\section*{The truncated Coulomb kernel for a layer in a periodic cell}

\subsection*{1. Conventions and the statement to be proved}

A layer lies parallel to the $xy$ plane and is repeated along $z$ with period $L$, the height of the cell. We seek a Coulomb kernel that has this periodicity and yet lets each copy of the layer respond as if it were alone. Positions are written $\mathbf r=(\boldsymbol\rho,z)$. We use units with $e^2/4\pi\varepsilon_0=1$, so that two electrons interact through the instantaneous potential $1/r$. A number density $n$ then produces a potential energy $\phi$, called the potential below, with $-\nabla^2\phi=4\pi n$.

The interaction is invariant under translations in the plane, so each in-plane Fourier component can be treated separately. A perturbation with in-plane Bloch vector $\mathbf q$ induces density components $n(z)\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}$ with $\boldsymbol\kappa=\mathbf q+\mathbf G_\parallel$, where $\mathbf G_\parallel$ is a reciprocal lattice vector of the layer. We take $\kappa=|\boldsymbol\kappa|>0$ and leave the frequency unwritten. The profile $n(z)$ of one copy vanishes outside the slab $|z|\le d/2$, with $d<L$, and all copies carry the same profile in phase. With integers $m$ and $j$, their sum is
\begin{equation}
n_{\rm per}(z)=\sum_m n(z-mL)=\sum_j n_j e^{iG_jz},\qquad
G_j=\frac{2\pi j}{L},\qquad
n_j=\frac1L\int n(z)\,e^{-iG_jz}\,dz .
\label{eq:series}
\end{equation}
A kernel $v(\kappa,G_j)$ is the factor that turns $n_j$ into the Fourier coefficient of the potential. Inserting the integral for $n_j$ gives
\begin{equation}
\phi(z)=\int w_L(z-z')\,n(z')\,dz',\qquad
w_L(u)=\frac1L\sum_j v(\kappa,G_j)\,e^{iG_ju}.
\label{eq:pot}
\end{equation}

We shall derive twice the kernel
\begin{equation}
v(\kappa,G_j)=\frac{4\pi}{k^2}\left[1-e^{-\kappa L/2}\cos\frac{G_jL}{2}\right],\qquad k^2=\kappa^2+G_j^2,
\label{eq:result}
\end{equation}
together with two properties. For $\mathbf G=(\mathbf G_\parallel,G_j)=0$ it approaches $2\pi L/q$ when $qL\to0$. For $d<L/2$ the potential that it gives inside the slab equals that of the isolated layer. At each question, write down your prediction before reading on.

\subsection*{2. Route A: cut the interaction and transform it}

Keep the interaction $1/r$ for $|z|<R$ and set it to zero for $|z|>R$, where $z$ is the difference in height of the two electrons. The cutoff $R$ is left open for now. The Fourier transform at wave vector $(\boldsymbol\kappa,k_z)$ is
\begin{equation}
v_R(\kappa,k_z)=\int_{-R}^{R}w(z)\,e^{-ik_zz}\,dz,\qquad
w(z)=\int\frac{e^{-i\boldsymbol\kappa\cdot\boldsymbol\rho}}{\sqrt{\rho^2+z^2}}\,d^2\rho .
\label{eq:def}
\end{equation}
The in-plane integral is defined with a convergence factor $e^{-\eta\rho^2}$ and the limit $\eta\to0^+$.

\begin{quote}
\textbf{Predict.} What form does dimensional analysis allow for $w(z)$?
\end{quote}

The function $w$ is a length and is even in $z$, so it is $1/\kappa$ times a function of $\kappa|z|$. To find that function, write
\begin{equation}
\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2(\rho^2+z^2)}\,dt .
\end{equation}
The in-plane integral is now Gaussian and equals $(\pi/t^2)\,e^{-\kappa^2/4t^2}$. The convergence factor replaces $t^2$ by $t^2+\eta$ in this expression, and for $\kappa>0$ dominated convergence allows us to set $\eta=0$. With $y=1/t$,
\begin{equation}
w(z)=2\sqrt\pi\int_0^\infty\exp\left(-\frac{\kappa^2y^2}{4}-\frac{z^2}{y^2}\right)dy .
\end{equation}
For $z>0$, differentiate under the integral and substitute $y\to2z/(\kappa y)$, which exchanges the two terms of the exponent. This gives $w'=-\kappa w$. At $z=0$ the integral is Gaussian and $w(0)=2\pi/\kappa$. Hence
\begin{equation}
w(z)=\frac{2\pi}{\kappa}\,e^{-\kappa|z|}.
\label{eq:w}
\end{equation}

Since $w$ is even, the remaining integral in Eq.~\eqref{eq:def} is twice the real part of the integral over positive $z$:
\begin{equation}
v_R=\frac{4\pi}{\kappa}\,\mathrm{Re}\,\frac{1-e^{-(\kappa-ik_z)R}}{\kappa-ik_z}.
\end{equation}
Multiplying numerator and denominator by $\kappa+ik_z$ and taking the real part yields
\begin{equation}
v_R(\kappa,k_z)=\frac{4\pi}{\kappa^2+k_z^2}\left[1-e^{-\kappa R}\left(\cos k_zR-\frac{k_z}{\kappa}\sin k_zR\right)\right].
\label{eq:general}
\end{equation}
Convolution with the cut interaction multiplies each plane wave in Eq.~\eqref{eq:series} by $v_R(\kappa,G_j)$, so these values form the kernel.

\begin{quote}
\textbf{Predict.} The sine term diverges as $1/\kappa$ at small $\kappa$, even for $k_z\ne0$. Which cutoff removes it at every $k_z=G_j$?
\end{quote}

We need $\sin(2\pi jR/L)=0$ for all $j$, so $R$ must be a multiple of $L/2$. A cutoff $R\ge L$ would reach the neighbouring copy, which begins at a distance $L-d$. This leaves $R=L/2$, for which Eq.~\eqref{eq:general} becomes Eq.~\eqref{eq:result}, with $\cos(G_jL/2)=(-1)^j$.

\begin{quote}
\textbf{Predict.} At $\mathbf G=0$ the prefactor is $4\pi/q^2$. Which power of $q$ survives as $q\to0$?
\end{quote}

The bracket vanishes linearly in $q$ and removes one power:
\begin{equation}
v(q,0)=\frac{4\pi}{q^2}\left(1-e^{-qL/2}\right)=\frac{2\pi L}{q}-\frac{\pi L^2}{2}+O(qL^3).
\label{eq:head}
\end{equation}
The factor $L$ compensates the normalisation in Eq.~\eqref{eq:series}. A layer with areal density $N=\int n\,dz$ has $n_0=N/L$, so the leading term of $v\,n_0$ is $2\pi N/q$. By Eq.~\eqref{eq:w} this is the potential in the plane of an isolated sheet, and it is independent of $L$.

\begin{quote}
\textbf{Predict.} How thick may the slab be if the cut is to keep every interaction within a copy and remove every interaction between copies?
\end{quote}

Two points of one copy differ in height by at most $d$. Two points of different copies differ by at least $L-d$. Both demands are met if
\begin{equation}
d<R<L-d ,
\label{eq:window}
\end{equation}
which for $R=L/2$ is the single condition $d<L/2$. More generally, a point at height $z$ is within $L/2$ of its whole slab, and at least $L/2$ from every other copy, if $|z|\le(L-d)/2$. Throughout that interval the potential is that of the isolated layer, and for $d<L/2$ the interval contains the slab.

\subsection*{3. Route B: keep Poisson's equation and cancel the copies}

We now start afresh, with no cut and no Fourier integral of $1/r$. For a sheet of unit strength, with density $\delta(z)\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}$, the potential $g(z)\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}$ obeys
\begin{equation}
\left(-\frac{d^2}{dz^2}+\kappa^2\right)g(z)=4\pi\,\delta(z).
\label{eq:poisson}
\end{equation}
Away from the sheet the solutions are $e^{\pm\kappa z}$. The continuous solution that decays on both sides is $Ae^{-\kappa|z|}$. Integration across $z=0$ requires a jump of $-4\pi$ in the slope, so $2\kappa A=4\pi$ and $g(z)=(2\pi/\kappa)\,e^{-\kappa|z|}$. This bounded solution is unique, because no nonzero combination of $e^{\kappa z}$ and $e^{-\kappa z}$ is bounded on the whole axis.

Repeat the sheet at every $z=mL$. The sheets with $m\ne0$ add an unwanted potential near $z=0$.

\begin{quote}
\textbf{Predict.} Without doing the sum, how does the unwanted potential depend on $z$ for $|z|<L$?
\end{quote}

It has no source in this interval and is even in $z$, so it is a multiple of $\cosh\kappa z$. The pair of sheets at $\pm mL$ contributes $(4\pi/\kappa)\,e^{-\kappa mL}\cosh\kappa z$, and the geometric series over $m\ge1$ gives
\begin{equation}
\sum_{m\ne0}g(z-mL)=\frac{4\pi}{\kappa}\,\frac{\cosh\kappa z}{e^{\kappa L}-1},\qquad |z|<L .
\label{eq:copies}
\end{equation}
A single amplitude thus describes the effect of all the copies, and one adjustable source of the same symmetry can cancel it. Place auxiliary sheets of strength $s$ midway between the copies, at $z=(m+\tfrac12)L$. The same summation gives their potential,
\begin{equation}
s\sum_m g\left(z-mL-\tfrac12L\right)=s\,\frac{4\pi}{\kappa}\,\frac{e^{\kappa L/2}\cosh\kappa z}{e^{\kappa L}-1},\qquad |z|\le\frac L2 .
\label{eq:aux}
\end{equation}

\begin{quote}
\textbf{Predict.} Which strength cancels the copies? Is it $s=-1$, which would make the strengths in each cell add to zero?
\end{quote}

Equations~\eqref{eq:copies} and \eqref{eq:aux} add to zero for
\begin{equation}
s=-e^{-\kappa L/2}.
\label{eq:s}
\end{equation}
Each auxiliary sheet is nearer by $L/2$ than the copy behind it, so it must be weaker by the decay factor over that distance. The value $-1$ is reached in the limit $\kappa L\to0$.

Let $w_L$ be the potential of all the sheets, original and auxiliary. It is periodic, it equals $g$ for $|z|\le L/2$, and it satisfies
\begin{equation}
\left(-\frac{d^2}{dz^2}+\kappa^2\right)w_L(z)=4\pi\sum_m\left[\delta(z-mL)+s\,\delta\left(z-mL-\tfrac12L\right)\right].
\label{eq:comb}
\end{equation}

\begin{quote}
\textbf{Predict.} What factor does a shift by half a cell put on the $j$th Fourier coefficient of a source?
\end{quote}

The factor is $e^{-iG_jL/2}=(-1)^j=\cos(G_jL/2)$. Multiply Eq.~\eqref{eq:comb} by $e^{-iG_jz}$ and integrate over the period from $-L/4$ to $3L/4$, which contains one sheet of each kind. In the two integrations by parts the boundary terms cancel by periodicity, and the operator becomes $\kappa^2+G_j^2$. By Eq.~\eqref{eq:pot} the integral of $w_Le^{-iG_jz}$ over a period is $v(\kappa,G_j)$. Therefore
\begin{equation}
k^2\,v(\kappa,G_j)=4\pi\left[1+s\cos\frac{G_jL}{2}\right].
\label{eq:algebra}
\end{equation}
With Eq.~\eqref{eq:s} this is again Eq.~\eqref{eq:result}. Setting $s=0$ instead gives the untruncated kernel $4\pi/k^2$, whose real-space form is $g$ plus the sum in Eq.~\eqref{eq:copies}.

Both properties follow within this picture. At $\mathbf G=0$ the kernel is $4\pi/q^2$ times the net strength per cell, $1+s$. That strength is $qL/2$ to first order in $qL$, so the kernel approaches $2\pi L/q$.

For an extended profile, superposition shows that the kernel gives the full Coulomb potential of the density $n_{\rm per}(z)+s\,n_{\rm per}(z-L/2)$. The second term consists of auxiliary slabs of thickness $d$, the nearest two centred at $\pm L/2$. The cancellation holds for every source plane at once in the gap between these two, which is $|z|\le(L-d)/2$. For $d<L/2$ the real slab lies inside that gap, and the potential on it is that of the isolated layer.

\subsection*{4. From the potential to the response}

Let $\chi_0$ be the Kohn--Sham response function and $f_{xc}$ the exchange-correlation kernel. In linear response an external potential $\phi_{\rm ext}$ induces a density that solves
\begin{equation}
n=\chi_0\left(\phi_{\rm ext}+\phi[n]+f_{xc}\,n\right),
\label{eq:dyson}
\end{equation}
where $\phi[n]$ is the Coulomb potential of $n$, and products stand for integrals over $z$ and sums over $\mathbf G_\parallel$. We assume that $\chi_0$ and $f_{xc}$ within each copy are those of the isolated layer and do not connect different copies. We also assume that $\chi_0(z,z')$ of one copy vanishes unless both arguments lie in its slab.

\begin{quote}
\textbf{Predict.} The potential has been shown to be correct for $|z|\le(L-d)/2$. Can its values in the rest of the cell change the induced density when $d<L/2$?
\end{quote}

They cannot. The first argument of $\chi_0$ confines $n$ to the slab, and the second samples the potential on the slab. There $\phi[n]$ equals the isolated-layer potential for each $\boldsymbol\kappa$. Equation~\eqref{eq:dyson} is therefore the same equation for the periodic system and for the isolated layer, including the coupling between different $\mathbf G_\parallel$. The two have the same density response and the same collective modes, which are the nonzero solutions with $\phi_{\rm ext}=0$.

\subsection*{5. A model monolayer}

For the setting of monolayer hexagonal BN we use a model layer with an assumed thickness $d=$ 0.3 nm and an assumed static in-plane polarisability per area $a=$ 0.1 nm, which is a length in our units. The numbers below belong to this model. We take the layer to be uniform in the plane, so that $\kappa=q$, set $f_{xc}=0$, and assume
\begin{equation}
\chi_0(z,z')=-a\,q^2f(z)f(z'),
\end{equation}
with $f=1/d$ inside the slab and $f=0$ outside. The induced density is then $Nf(z)$. Writing a bar for the average over the slab, Eq.~\eqref{eq:dyson} becomes $N=-aq^2(\bar\phi_{\rm ext}+VN)$, where $V$ is the interaction averaged over both heights. The dielectric function, defined as the ratio of the external to the total averaged potential, is
\begin{equation}
\epsilon(q)=1+a\,q^2\,V(q).
\label{eq:eps}
\end{equation}

The separation $u=|z-z'|$ has the distribution $2(d-u)/d^2$ on $0\le u\le d$. Averaging Eq.~\eqref{eq:w} with it gives, for the isolated layer,
\begin{equation}
V_{\rm iso}=\frac{2\pi}{q}\,F(qd),\qquad F(x)=\frac{2\left(x-1+e^{-x}\right)}{x^2}.
\label{eq:viso}
\end{equation}
In the periodic cell, Eq.~\eqref{eq:pot} gives instead
\begin{equation}
V=\frac1L\sum_j v(q,G_j)\left[\frac{\sin(G_jd/2)}{G_jd/2}\right]^2,
\label{eq:vsum}
\end{equation}
where the bracket is 1 for $j=0$. For the untruncated kernel this sum equals $V_{\rm iso}$ plus the average of Eq.~\eqref{eq:copies}:
\begin{equation}
V_{\rm per}=V_{\rm iso}+\frac{4\pi}{q}\,\frac{S^2}{e^{qL}-1},\qquad S=\frac{\sinh(qd/2)}{qd/2}.
\label{eq:vper}
\end{equation}

\begin{quote}
\textbf{Predict.} What does $\epsilon$ tend to as $q\to0$ for the isolated layer, and what with the untruncated kernel?
\end{quote}

Both $F$ and $S$ tend to 1. The isolated layer has $\epsilon=1+2\pi aq+O(q^2)$, which tends to 1. The untruncated kernel gives the limit $1+4\pi a/L$, which depends on the cell and is 2.26 for $L=$ 1 nm. The table lists $\epsilon$ for this cell, which satisfies $d<L/2$. The truncated column is the sum in Eq.~\eqref{eq:vsum} with the kernel of Eq.~\eqref{eq:result}, taken up to $|j|=$ 100.

\begin{center}
\begin{tabular}{cccc}
$q$ (nm$^{-1}$) & isolated & truncated & untruncated \\
\hline
0.1 & 1.0622 & 1.0622 & 2.2572 \\
1 & 1.5699 & 1.5699 & 2.3068 \\
4 & 2.7495 & 2.7495 & 2.8551
\end{tabular}
\end{center}

The truncated sum reproduces the isolated layer. To bring the relative excess of $V_{\rm per}$ over $V_{\rm iso}$ down to a tolerance $\tau$, Eq.~\eqref{eq:vper} requires $L\ge q^{-1}\ln[1+2S^2/(\tau F)]$. For $\tau=$ 1 percent and $q=$ 0.1 nm$^{-1}$ this height is 53.1 nm. With the truncated kernel any height above $2d=$ 0.60 nm suffices at every $q>0$.

The wave vector $q$ runs along a logarithmic axis in the figure, which shows $\epsilon(q)$ for $d=$ 0.3 nm and $a=$ 0.1 nm. The three truncated values of the table, drawn as points, lie on the curve of the isolated layer, which tends to 1 as $q\to0$. The untruncated curves, for $L=$ 1 nm and $L=$ 5 nm, join that curve only for $qL\gg1$ and level off at $1+4\pi a/L$ at small $q$.

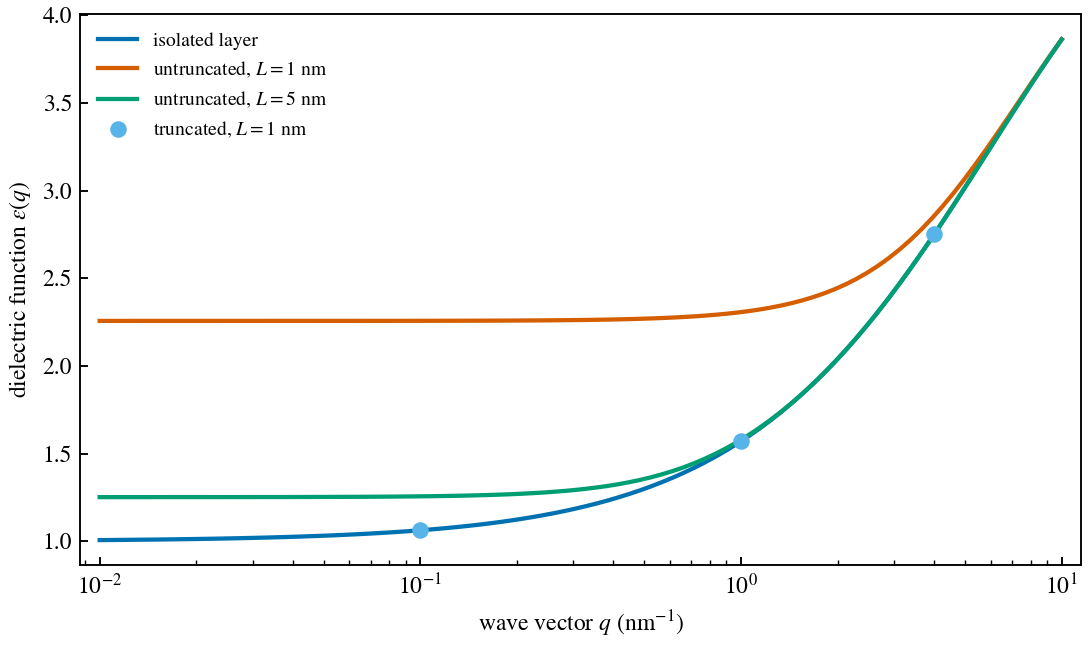

\begin{quote}
\textbf{Predict.} Shrink the cell until $L/2<d<L$. Does the truncated kernel now give too large or too small a value of $V$?
\end{quote}

It gives too large a value. A pair with separation $u>L/2$ loses its direct interaction and gains one with a copy at the shorter distance $L-u$. For $L/2<u<L$,
\begin{equation}
w_L(u)-w(u)=w(L-u)-w(u)=\frac{4\pi}{q}\,e^{-qL/2}\sinh\left[q\left(u-\tfrac12L\right)\right].
\end{equation}
Averaging with the distribution of $u$, and writing $b=d-L/2$, gives
\begin{equation}
V-V_{\rm iso}=\frac{8\pi}{q^3d^2}\,e^{-qL/2}\left(\sinh qb-qb\right)>0 .
\end{equation}
For $L=$ 0.4 nm and $q=$ 1 nm$^{-1}$ the model has $\epsilon=$ 1.5737 in place of 1.5699. The excess is positive for every $b>0$ in this range, so the limit $L/2$ on the thickness cannot be raised for general profiles.

\subsection*{6. What each route assumes}

\begin{quote}
\textbf{Predict.} Which route still supplies a kernel when $k_z$ is not a multiple of $2\pi/L$?
\end{quote}

\paragraph{Route A.} This route assumes the explicit interaction $1/r$, a sharp cut that depends on the difference in height, and the convergence factor in the plane. It uses no field equation. Periodicity enters after Eq.~\eqref{eq:general}, which therefore holds for any $R>0$ and any real $k_z$. The short form, Eq.~\eqref{eq:result}, rests on the further premises $R=L/2$ and $k_z=G_j$. At $k_z=\pi/L$ and $R=L/2$, for example, the bracket of Eq.~\eqref{eq:general} is $1+(\pi/\kappa L)\,e^{-\kappa L/2}$, whereas the short form would give 1.

\paragraph{Route B.} This route assumes Poisson's equation, superposition, and a potential that decays away from a single sheet. It assumes from the outset that the copies are in phase, so it defines the kernel at the points $G_j$ and supplies no values between them. The position of the auxiliary sheets is a trial choice, justified by the cancellation of Eq.~\eqref{eq:copies}. No cut is assumed: the equality of $w_L$ with the isolated potential for $|z|\le L/2$ is a consequence of that cancellation.

\paragraph{Both routes.} Both take an instantaneous interaction with no polarisable medium between the copies. Both need $\kappa>0$, Route A for the in-plane integral and Route B for the geometric series. As $\kappa\to0$, Eq.~\eqref{eq:result} tends to $8\pi/G_j^2$ for odd $j$ and to zero for even $j\ne0$, while the term $j=0$ diverges according to Eq.~\eqref{eq:head}. The form $2\pi L/q$ of that term needs $qL\ll1$; the agreement with the isolated layer puts no condition on $qL$.

Neither derivation of the kernel uses the thickness of the layer. Confinement to $d<L/2$ enters when the potentials are compared, and the premises on $\chi_0$ and $f_{xc}$ enter when the responses are compared. For an integrable profile that is not confined, Eq.~\eqref{eq:pot} still holds. The functions $w_L$ and $w$ coincide for $|u|\le L/2$ and both lie between 0 and $2\pi/\kappa$, so the departure from the isolated potential $\phi_{\rm iso}$ obeys
\begin{equation}
\left|\phi(z)-\phi_{\rm iso}(z)\right|\le\frac{2\pi}{\kappa}\int_{|z-z'|>L/2}|n(z')|\,dz' .
\end{equation}
For a density confined to the slab with $d<L/2$, the right-hand side vanishes at every point of the slab, since $|z-z'|\le d$ there wherever $n(z')\ne0$.